# Moiré magnification, and its near-doubling by a swapped grating pair

Dear colleague,

Two grating pairs with one harmonic in each grating suffice to turn a small overlay error into a large, self-referenced fringe shift. For your resist gratings over etched silicon, with pitches $p_1=$ 600 nm and $p_2=$ 660 nm, one pair magnifies the resist displacement by 11. The two pairs read against each other magnify it by 21. I derive both numbers below from a model with a closed solution, and then compare it with gratings of general line shape.

## Conventions and the model

Let $x$ run across the lines, in a frame fixed to the sensor, with image coordinates referred back to the wafer. The resist layer is displaced by $d$ and the silicon layer by $s$, both positive towards $+x$. The overlay error is $d-s$. I take $p_2>p_1$ and write $\Delta=p_2-p_1$.

Pair A has resist of pitch $p_1$ over silicon of pitch $p_2$. Pair B has resist of pitch $p_2$ over silicon of pitch $p_1$. The pairs lie side by side along the lines, so they share the origin of $x$. At $d=s=0$ each of the four gratings has a maximum of its optical factor at $x=0$.

The model has three premises:

1. The gratings are unbounded, and the intensity leaving a pair is the product of a resist factor and a silicon factor.
2. Each factor contains its mean and one harmonic.
3. The sensor images this intensity incoherently, through a clear circular aperture without aberrations.

For pair A this gives

$$I_A(x)=I_0\,(1+a\cos\alpha)(1+b\cos\beta),\qquad \alpha=\frac{2\pi(x-d)}{p_1},\quad \beta=\frac{2\pi(x-s)}{p_2}, \tag{1}$$

with $0<a,b\le 1$. If either harmonic is removed, the product contains no wave that depends on both displacements. One harmonic per grating is therefore the smallest content that can show a moiré fringe.

## One pair: period and magnification

Multiplying out equation (1) gives five terms:

$$\frac{I_A}{I_0}=1+a\cos\alpha+b\cos\beta+\frac{ab}{2}\cos(\alpha-\beta)+\frac{ab}{2}\cos(\alpha+\beta). \tag{2}$$

The fourth term is the moiré wave. Its phase is

$$\alpha-\beta=2\pi\left[x\left(\frac1{p_1}-\frac1{p_2}\right)-\frac d{p_1}+\frac s{p_2}\right],$$

so its period is

$$P=\frac{p_1p_2}{p_2-p_1}. \tag{3}$$

For your pitches $P=$ 6600 nm. This length holds 11 lines of pitch $p_1$ and 10 lines of pitch $p_2$.

The maxima of the moiré wave lie where $\alpha-\beta$ is a multiple of $2\pi$. The maximum that sits at $x=0$ for $d=s=0$ moves to

$$X_A=P\left(\frac d{p_1}-\frac s{p_2}\right)=\frac{p_2d-p_1s}{\Delta}. \tag{4}$$

With the silicon at rest, $s=0$ and

$$X_A=\frac{p_2}{p_2-p_1}\,d. \tag{5}$$

The fringe moves in the same direction as the resist, magnified by 11. If the silicon moves and the resist stays, equation (4) gives the factor $-p_1/\Delta=$ −10 instead. The magnification thus depends on which of the two gratings moves.

The sensor has to isolate the moiré wave. Assume a wavelength $\lambda=$ 650 nm and a numerical aperture of 0.2. An incoherent image transmits periods longer than $\lambda/(2\,\mathrm{NA})=$ 1625 nm. The moiré period exceeds this limit, while $p_1$, $p_2$ and the period of the sum wave lie below it. The image of pair A is therefore

$$J_A(x)=I_0\left[1+\frac{h\,ab}{2}\cos\frac{2\pi(x-X_A)}{P}\right], \tag{6}$$

where $h$ is the transfer factor of the lens at the spatial frequency $1/P$, normalized to 1 at zero frequency. For this aperture $h$ is positive below the cutoff, so the lens lowers the contrast and leaves $X_A$ in place. With assumed modulations $a=$ 0.6 and $b=$ 0.4, the moiré wave in equation (2) has the amplitude $ab/2=$ 0.12 before this reduction.

You can extract the position from one fringe period of the image:

$$C=\frac2P\int_0^P J_A\cos\frac{2\pi x}{P}\,dx,\qquad S=\frac2P\int_0^P J_A\sin\frac{2\pi x}{P}\,dx.$$

From equation (6), $C$ and $S$ are proportional to $\cos(2\pi X_A/P)$ and $\sin(2\pi X_A/P)$ with the same positive factor. The angle of the point $(C,S)$, multiplied by $P/2\pi$, is $X_A$ modulo $P$.

## The swapped pair

In pair B the resist has the longer pitch. Its moiré wave is the cosine of

$$\frac{2\pi(x-s)}{p_1}-\frac{2\pi(x-d)}{p_2}=2\pi\left[\frac xP-\frac s{p_1}+\frac d{p_2}\right].$$

The period is again $P$, and the central maximum lies at

$$X_B=\frac{p_2s-p_1d}{\Delta}. \tag{7}$$

With the silicon at rest, this fringe moves by $-p_1d/\Delta$, against the resist. Subtracting equation (7) from equation (4) gives

$$D=X_A-X_B=\frac{p_1+p_2}{p_2-p_1}\,(d-s)=G\,(d-s). \tag{8}$$

The gain $G$ is 21 for your pitches. Compared with the single-pair magnification it is larger by the factor

$$\frac{G}{p_2/\Delta}=1+\frac{p_1}{p_2},$$

which equals 1.909. The factor tends to 2 as $p_1$ approaches $p_2$, and this is the sense in which the swapped pair doubles the magnification.

The crests of the two displaced moiré waves lie on opposite sides of $x=0$, at 1100 nm for pair A and −1000 nm for pair B, although the resist has moved by only $d=$ 100 nm. The figure shows the moiré terms before the lens reduces their contrast, for your pitches, silicon at rest and the assumed modulations $a=$ 0.6 and $b=$ 0.4. The distance between the crests is $D=$ 2100 nm, nearly twice the shift of either wave from the common undisplaced position.

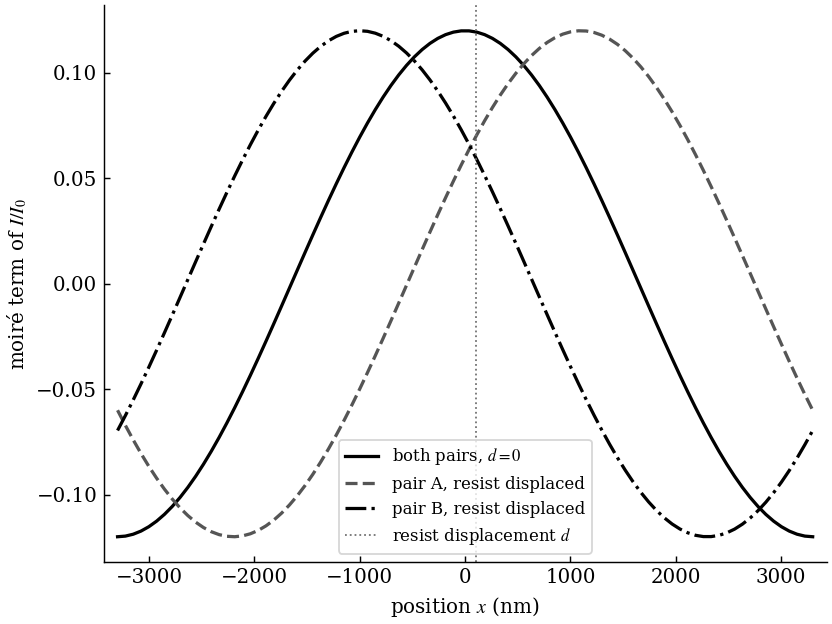

## The same result as a two-mode problem

Equations (4) and (7) together form one symmetric matrix relation:

$$\begin{pmatrix}X_A\\X_B\end{pmatrix}=\frac1\Delta\begin{pmatrix}p_2&-p_1\\-p_1&p_2\end{pmatrix}\begin{pmatrix}d\\s\end{pmatrix}. \tag{9}$$

Its eigenvectors are $(1,1)$ and $(1,-1)$. For the first, $(p_2-p_1)/\Delta=1$: when both layers move together, both fringes follow them without magnification. For the second, $(p_2+p_1)/\Delta=G$: when the layers move oppositely, the fringes move oppositely with the full gain.

A single pair gives one reading for two unknowns, so in the sensor frame it cannot separate overlay from a shift of the whole wafer. The second pair supplies the missing equation. Adding equations (4) and (7) gives $X_A+X_B=d+s$, and the inverse of equation (9) is

$$d=\frac12\left(X_A+X_B+\frac DG\right),\qquad s=\frac12\left(X_A+X_B-\frac DG\right). \tag{10}$$

Three cases show the two modes at work, with all lengths in nm:

| $d$ | $s$ | $X_A$ | $X_B$ | $D$ | $(X_A+X_B)/2$ |
|---:|---:|---:|---:|---:|---:|
| 5 | 0 | 55.0 | -50.0 | 105.0 | 2.5 |
| 5 | 2 | 35.0 | -28.0 | 63.0 | 3.5 |
| 5 | 5 | 5.0 | 5.0 | 0 | 5.0 |

In the second row, $D/G$ returns the overlay error of 3.0 nm. In the third row the wafer has moved as a whole, and $D$ vanishes.

## Range and reading noise

Each fringe position is known modulo $P$, so $D$ is also known modulo $P$. By equation (8) the overlay error is then known modulo

$$\frac PG=\frac{p_1p_2}{p_1+p_2}, \tag{11}$$

which is 314.3 nm. If you know beforehand that $|d-s|$ is smaller than half of this, 157.1 nm, the reading is unambiguous. For pair A read against a mark fixed to the silicon, equation (4) gives

$$X_A-s=\frac{p_2}{\Delta}(d-s),$$

and the corresponding interval is $P\Delta/p_2=p_1$. The higher gain is thus paid for with a shorter interval.

For the noise, let every position reading carry an independent error of zero mean and standard deviation $\sigma$. The difference of two readings then has the standard deviation $\sqrt2\,\sigma$. For the overlay error this gives

$$\sigma_{AB}=\frac{\sqrt2\,\sigma}{G},\qquad \sigma_{A}=\frac{\sqrt2\,\sigma\,\Delta}{p_2}, \tag{12}$$

for the swapped pairs and for pair A against a silicon reference mark that is read equally well. With an assumed $\sigma=$ 10 nm these are 0.673 nm and 1.29 nm.

The gain acts on the overlay error and not on the position of each layer in the sensor frame. The errors of $X_A+X_B$ and $D$ are uncorrelated and have equal variance $2\sigma^2$. Equation (10) then gives the resist position $d$ a standard deviation

$$\sigma_d=\frac{\sigma}{\sqrt2}\sqrt{1+\frac1{G^2}},$$

which is 7.08 nm for the same $\sigma$.

## Comparison with gratings of general line shape

Your lines may have any periodic profile. Replace the two factors of pair A by Fourier series with coefficients $r_n$ for the resist and $q_m$ for the silicon:

$$\frac{I_A}{I_0}=\sum_{n,m}r_nq_m\exp\left\{2\pi i\left[\frac{n(x-d)}{p_1}+\frac{m(x-s)}{p_2}\right]\right\}. \tag{13}$$

The terms with $m=-n$ form the moiré family. By equations (3) and (4) their sum is

$$F_A(x)=\sum_n r_nq_{-n}\exp\left[\frac{2\pi i n(x-X_A)}{P}\right]. \tag{14}$$

This function depends on $x-X_A$ alone. The whole moiré profile, whatever its shape, therefore shifts rigidly by the $X_A$ of the small model. The small model keeps $n=0,\pm1$ of this sum. The same argument for pair B gives a rigid shift by $X_B$, so equation (8) holds for the general profiles as well.

The position extracted from $C$ and $S$ uses the spatial frequency $1/P$, and other terms of equation (13) could fall on it. Your pitches satisfy $P=N_1p_1=N_2p_2$ with the consecutive integers $N_1=$ 11 and $N_2=$ 10. A term of equation (13) has the frequency $(N_1n+N_2m)/P$, and this equals $1/P$ for

$$n=1-N_2j,\qquad m=-1+N_1j,\qquad j\ \text{an integer}.$$

The moiré term has $j=0$. Every other $j$ requires $|m|\ge N_1-1$. If the grating of pitch $p_2$ has no harmonic above order $N_1-2=$ 9, and $r_1q_{-1}\neq0$, the extracted fundamental moves by $X_A$. In pair B the same condition applies to the resist grating, which there has the pitch $p_2$.

Asymmetric lines can make the product $r_1q_{-1}$ complex. Its phase adds a constant to the extracted position. The difference of these constants between A and B is a fixed bias in $D$, while changes of $D$ still obey equation (8).

## If your sensor is coherent and dark-field

The period in equation (3) belongs to a product of intensities. Suppose instead that a scalar plane wave at normal incidence leaves the pair with an amplitude of the form of equation (2), with $a$ and $b$ now the modulations of amplitude. The coherent lens passes periods longer than $\lambda/\mathrm{NA}=$ 3250 nm, and a central stop removes the constant term. The field that remains is proportional to $\cos(\alpha-\beta)$, and its intensity is

$$J\propto\cos^2(\alpha-\beta)=\frac12\left[1+\cos\frac{4\pi(x-X_A)}{P}\right]. \tag{15}$$

The fringe period is now $P/2=$ 3300 nm. The fringe still moves by $X_A$, so both magnifications are unchanged. The interval in equation (11) halves to 157.1 nm, because $D$ is now known modulo $P/2$.

## A warm wafer

The swapped pair has a second benefit, which follows from the same algebra. Suppose the silicon gratings have their design pitches at 293 K, and the resist is exposed with its design pitches while the wafer is 2 K warmer. Let the wafer expand freely and uniformly about $x=0$, and let the marks be read at the exposure temperature. The silicon pitches are then $\kappa p_1$ and $\kappa p_2$ with $\kappa=1+\varepsilon$. The linear expansion of silicon is 2.6 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL). Taken as constant over this step, it gives $\varepsilon=$ 5.20 ppm.

With $s=0$, repeating the steps to equations (4) and (7) gives

$$\frac{X_A}{d}=\frac{\kappa p_2}{\kappa p_2-p_1},\qquad \frac{X_B}{d}=-\frac{\kappa p_1}{p_2-\kappa p_1}.$$

Their difference is the gain

$$G(\kappa)=\frac{\kappa\,(p_2^2-p_1^2)}{(\kappa p_2-p_1)(p_2-\kappa p_1)}. \tag{16}$$

At $\kappa=1$ the derivative of $X_A/d$ is $-p_1p_2/\Delta^2$, and that of $-X_B/d$ is $+p_1p_2/\Delta^2$. They cancel in the gain. To leading order the relative changes are

$$\frac{\delta(X_A/d)}{p_2/\Delta}=-\frac{p_1}{\Delta}\,\varepsilon,\qquad \frac{\delta G}{G}=\frac{p_1p_2}{\Delta^2}\,\varepsilon^2. \tag{17}$$

For the stated temperature step they are −5.2 × 10⁻⁵ for pair A alone and 3.0 × 10⁻⁹ for the swapped pairs. Reading A against B thus raises the gain from 11 to 21, removes the common shift of the wafer, and cancels the first-order effect of the silicon scale on that gain.